\section*{Depletion width from the high-frequency AC photovoltage}

\subsection*{Setting, conventions, result}

An n-type 4H-SiC epilayer has a depleted surface. Chopped ultraviolet light generates electron--hole pairs, and an electrode that draws no current reads the surface potential.

\begin{itemize}
\item Depth $x$ runs from the surface ($x=0$) into the layer. The depletion layer fills $0<x<w$, and neutral material follows.
\item $q>0$ is the elementary charge and $\varepsilon$ the permittivity of the semiconductor.
\item The band bending $\psi>0$ is the potential of the neutral bulk minus that of the surface.
\item The operating point is the steady state under the mean light. There $\psi=\psi_0$, and $w$ is the width at this point, not in the dark.
\item The AC photovoltage is $v=\psi_0-\psi$, positive when light flattens the bands.
\item $\Phi_1$ is the peak amplitude of the absorbed photon flux per area at angular frequency $\omega$. $V_1$ is the peak amplitude of $v$ at $\omega$. An rms reading is multiplied by $\sqrt2$ to give $V_1$.
\item $\eta$ is the fraction of absorbed photons whose pair is separated across the depletion layer.
\item $G>0$ is the conductance per area of the surface barrier: a photovoltage $v$ raises the return current density, which undoes the separation, by $Gv$.
\end{itemize}

The result is
\begin{equation}
V_1=\frac{q\eta\Phi_1}{\sqrt{G^2+(\omega\varepsilon/w)^2}} .
\label{eq:main}
\end{equation}
With the corner frequency $\omega_c=Gw/\varepsilon$, the limit $\omega\gg\omega_c$ gives
\begin{equation}
V_1\to\frac{q\eta\Phi_1 w}{\omega\varepsilon},
\qquad
w\to\frac{\omega\varepsilon V_1}{q\eta\Phi_1}.
\label{eq:hf}
\end{equation}

\subsection*{Derivation 1: depletion charge and phasors}

\textbf{Step 1: band bending.} Let the donor density $N$ be uniform and fully ionised, with no free carriers in the depletion layer's space charge. Gauss's law, with zero field at the edge, gives a field of magnitude $qN(w-x)/\varepsilon$ that points towards the surface. Hence
\begin{equation}
\psi_0=\int_0^w\frac{qN(w-x)}{\varepsilon}\,dx=\frac{qNw^2}{2\varepsilon}.
\label{eq:psi}
\end{equation}

\textbf{Step 2: capacitance.} The surface carries the charge $-qNw$ per area, which balances the donors. Let separated holes add a charge $\sigma$ per area there. Neutrality of the whole then shrinks the width to $w-\sigma/(qN)$. Insertion in (\ref{eq:psi}) gives
\begin{equation}
v=\frac{qN}{2\varepsilon}\left[w^2-\left(w-\frac{\sigma}{qN}\right)^2\right]
=\frac{w\sigma}{\varepsilon}-\frac{\sigma^2}{2qN\varepsilon}.
\label{eq:nonlin}
\end{equation}
To first order $\sigma=Cv$, with $C=\varepsilon/w$ per area.

\textbf{Step 3: charge balance.} Separated pairs feed the surface charge, and the return current drains it. For the parts that oscillate about the operating point,
\begin{equation}
C\frac{dv}{dt}+Gv=q\eta\Phi_1\cos\omega t .
\label{eq:ode}
\end{equation}

\textbf{Step 4: amplitude.} Put $v=\mathrm{Re}(\hat V e^{i\omega t})$. Then
\begin{equation}
\hat V=\frac{q\eta\Phi_1}{G+i\omega C},
\qquad
V_1=|\hat V|=\frac{q\eta\Phi_1}{\sqrt{G^2+\omega^2C^2}} .
\end{equation}
With $C=\varepsilon/w$ this is (\ref{eq:main}). The photovoltage lags the light by $\arctan(\omega/\omega_c)$, which tends to a quarter period for $\omega\gg\omega_c$.

\subsection*{Derivation 2: total current and flash response}

This route uses neither a doping profile nor a capacitance. It follows the moving carriers and then adds up the response to a train of flashes.

\textbf{Step 1: zero total current.} In one dimension the sum of conduction and displacement current is the same at every depth. The electrode draws no current, so the sum is zero. Let $E(x,t)$ be the field along $+x$, and $j(x,t)$ the change of conduction current density from the operating point. Then
\begin{equation}
j+\varepsilon\frac{\partial E}{\partial t}=0 .
\label{eq:total}
\end{equation}

\textbf{Step 2: voltage from current.} Choose a fixed depth $L$ in the neutral bulk, where the field stays zero. Since $\psi=-\int_0^L E\,dx$,
\begin{equation}
\frac{dv}{dt}=\int_0^L\frac{\partial E}{\partial t}\,dx
=-\frac1\varepsilon\int_0^L j\,dx .
\label{eq:ramo}
\end{equation}
By (\ref{eq:total}), $j=0$ in the neutral bulk. To first order in the modulation the integral therefore runs from $0$ to $w$.

\textbf{Step 3: each separated pair counts fully.} Let $g$ pairs per area and time be created at depth $x_0<w$ and separated.
\begin{itemize}
\item The holes drift to the surface and carry $j=-qg$ on $0<x<x_0$.
\item The electrons drift to the depletion edge. Their charge is negative and their velocity positive, so they carry $j=-qg$ on $x_0<x<w$.
\end{itemize}
The two parts add up to
\begin{equation}
\int_0^w j\,dx=-qg\,x_0-qg\,(w-x_0)=-qgw ,
\end{equation}
whatever the value of $x_0$. A hole created in the neutral bulk that reaches the depletion edge crosses the full width and gives the same $-qgw$.

\textbf{Step 4: response to a flash.} Let a short flash add $n$ absorbed photons per area at $t=0$. By (\ref{eq:ramo}) the voltage jumps by $q\eta n w/\varepsilon$. Afterwards the return current $j=+Gv$ flows through the layer, so that $dv/dt=-(Gw/\varepsilon)v$. Per photon and area the response is
\begin{equation}
r(s)=\frac{q\eta w}{\varepsilon}\,e^{-s/\tau},
\qquad \tau=\frac{\varepsilon}{Gw}=\frac1{\omega_c},
\label{eq:flash}
\end{equation}
at a time $s>0$ after the flash.

\textbf{Step 5: superposition.} The flux $\Phi_1\cos\omega t$ is a train of such flashes:
\begin{align}
v(t)&=\Phi_1\int_0^\infty r(s)\cos\omega(t-s)\,ds\nonumber\\
&=\frac{q\eta w\Phi_1}{\varepsilon}\,
\frac{\tau(\cos\omega t+\omega\tau\sin\omega t)}{1+\omega^2\tau^2}.
\end{align}
The bracket has amplitude $\sqrt{1+\omega^2\tau^2}$, hence
\begin{equation}
V_1=\frac{q\eta w\Phi_1}{\varepsilon}\,\frac{\tau}{\sqrt{1+\omega^2\tau^2}}
=\frac{q\eta\Phi_1 w}{\varepsilon\sqrt{\omega_c^2+\omega^2}} .
\label{eq:alt}
\end{equation}
Insertion of $\omega_c=Gw/\varepsilon$ turns this into (\ref{eq:main}).

\subsection*{What each route assumes}

\textbf{Both routes}
\begin{itemize}
\item The problem is one-dimensional, $\varepsilon$ is uniform, and the epilayer is thicker than $w$.
\item The photovoltage drops across the surface depletion layer alone, and the electrode draws no current.
\item Carriers are separated in a time short against $1/\omega$.
\item $\eta$ depends on neither $v$ nor $\omega$. Pairs that are not separated add no charge transfer across the layer.
\item The return current follows $v$ without delay and is linear in it.
\end{itemize}

\textbf{Derivation 1 in addition}
\begin{itemize}
\item The donors are uniform and fully ionised, and the depletion edge is abrupt.
\item The quadratic term in (\ref{eq:nonlin}) is dropped. With $\sigma=\varepsilon v/w$ and (\ref{eq:psi}), its ratio to the linear term has magnitude $|v|/(4\psi_0)$.
\end{itemize}

\textbf{Derivation 2 in addition}
\begin{itemize}
\item The shift of the depletion edge is dropped in the limits of the current integral.
\item The response is linear, so that flashes superpose.
\end{itemize}

Derivation 2 needs no uniform doping. A check with $N=ax$, $a>0$: the depletion charge is $Q=qaw^2/2$ and the band bending is $\psi_0=qaw^3/(3\varepsilon)$, so
\begin{equation}
\frac{d\psi_0}{dQ}=\frac{qaw^2/\varepsilon}{qaw}=\frac{w}{\varepsilon},
\end{equation}
as for uniform donors.

\subsection*{Reading the width}

\textbf{Flux.} The wavelength is 266~nm, which gives a photon energy of 4.66~eV. This exceeds the compiled gap of 4H-SiC, 3.26~eV (Deguchi 2016, temperature not stated), so a photon can create a pair across the gap. The chopper passes light for half of each period. The absorbed irradiance while the light is on is 0.015~W/m$^2$, a flux $\Phi_p$ of 2.01 × 10¹²~cm$^{-2}$\,s$^{-1}$. With period $T_p$ and the time origin in the middle of a light pulse, the fundamental is
\begin{equation}
\Phi_1=\frac{2}{T_p}\int_{-T_p/4}^{T_p/4}\Phi_p\cos\frac{2\pi t}{T_p}\,dt=\frac{2\Phi_p}{\pi}.
\end{equation}

\textbf{Model parameters.} The relative permittivity 10, the separated fraction $\eta=$~0.8 and a uniform donor density of 10¹⁶~cm$^{-3}$ are assumed. The widths below are those of this model.

\textbf{Readings.} At $f_a=$~1000~Hz the peak amplitude of the fundamental is $V_a=$~0.895~mV. At $f_b=$~10000~Hz it is $V_b=$~0.100~mV.

\textbf{High-frequency formula.} Equation (\ref{eq:hf}) at $f_b$ gives a width of 339~nm.

\textbf{Corner.} By (\ref{eq:alt}), $V_1^2(f_c^2+f^2)$ has the same value at both frequencies, where $f_c=\omega_c/2\pi$. Therefore
\begin{equation}
f_c^2=\frac{V_b^2f_b^2-V_a^2f_a^2}{V_a^2-V_b^2},
\qquad
w=\frac{2\pi f_b\,\varepsilon V_b}{q\eta\Phi_1}\sqrt{1+\frac{f_c^2}{f_b^2}} .
\end{equation}
The corner lies at 502~Hz, and the width is 340~nm. The high-frequency formula alone is low by 0.13~percent. Since $w\propto\varepsilon/\eta$ at fixed readings, a relative error in $\varepsilon$ passes in full to $w$, and $\eta$ enters inversely.

The plot below shows the amplitude (\ref{eq:main}) and its high-frequency limit (\ref{eq:hf}) against $f=\omega/2\pi$, with $\Phi_1$, $\varepsilon$ and $\eta$ as above and with $w=$~340~nm and $G$ held at the values that the two readings fix. Below the corner the full result levels off while the limit keeps rising. At $f_a$ the limit is still 12~percent too high, whereas at $f_b$ the two curves nearly coincide.

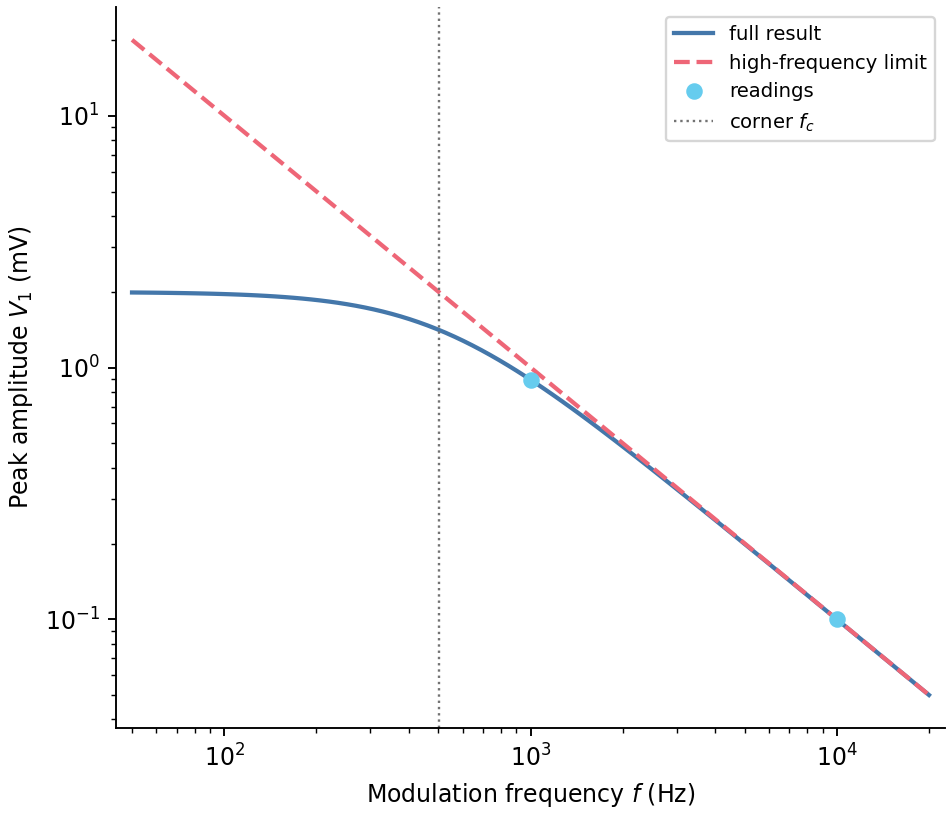

\textbf{Linearity.} The chopped flux departs from its mean by $\pm\Phi_p/2$. Since $r(s)$ is positive and integrates to $q\eta/G$, the linear response obeys $|v|\le q\eta\Phi_p/(2G)$, here 1.57~mV.
\begin{itemize}
\item Depletion charge: $\psi_0$ is 1.05~V, and $|v|/(4\psi_0)$ is at most 3.8 × 10⁻⁴.
\item Return current: suppose that it changes by $j_m(e^{qv/k_BT}-1)$, with $j_m$ its value at the operating point. Then $G=qj_m/(k_BT)$, and the quadratic term is $qv/(2k_BT)$ times the linear one. At 300~K the magnitude of this ratio is at most 0.030.
\end{itemize}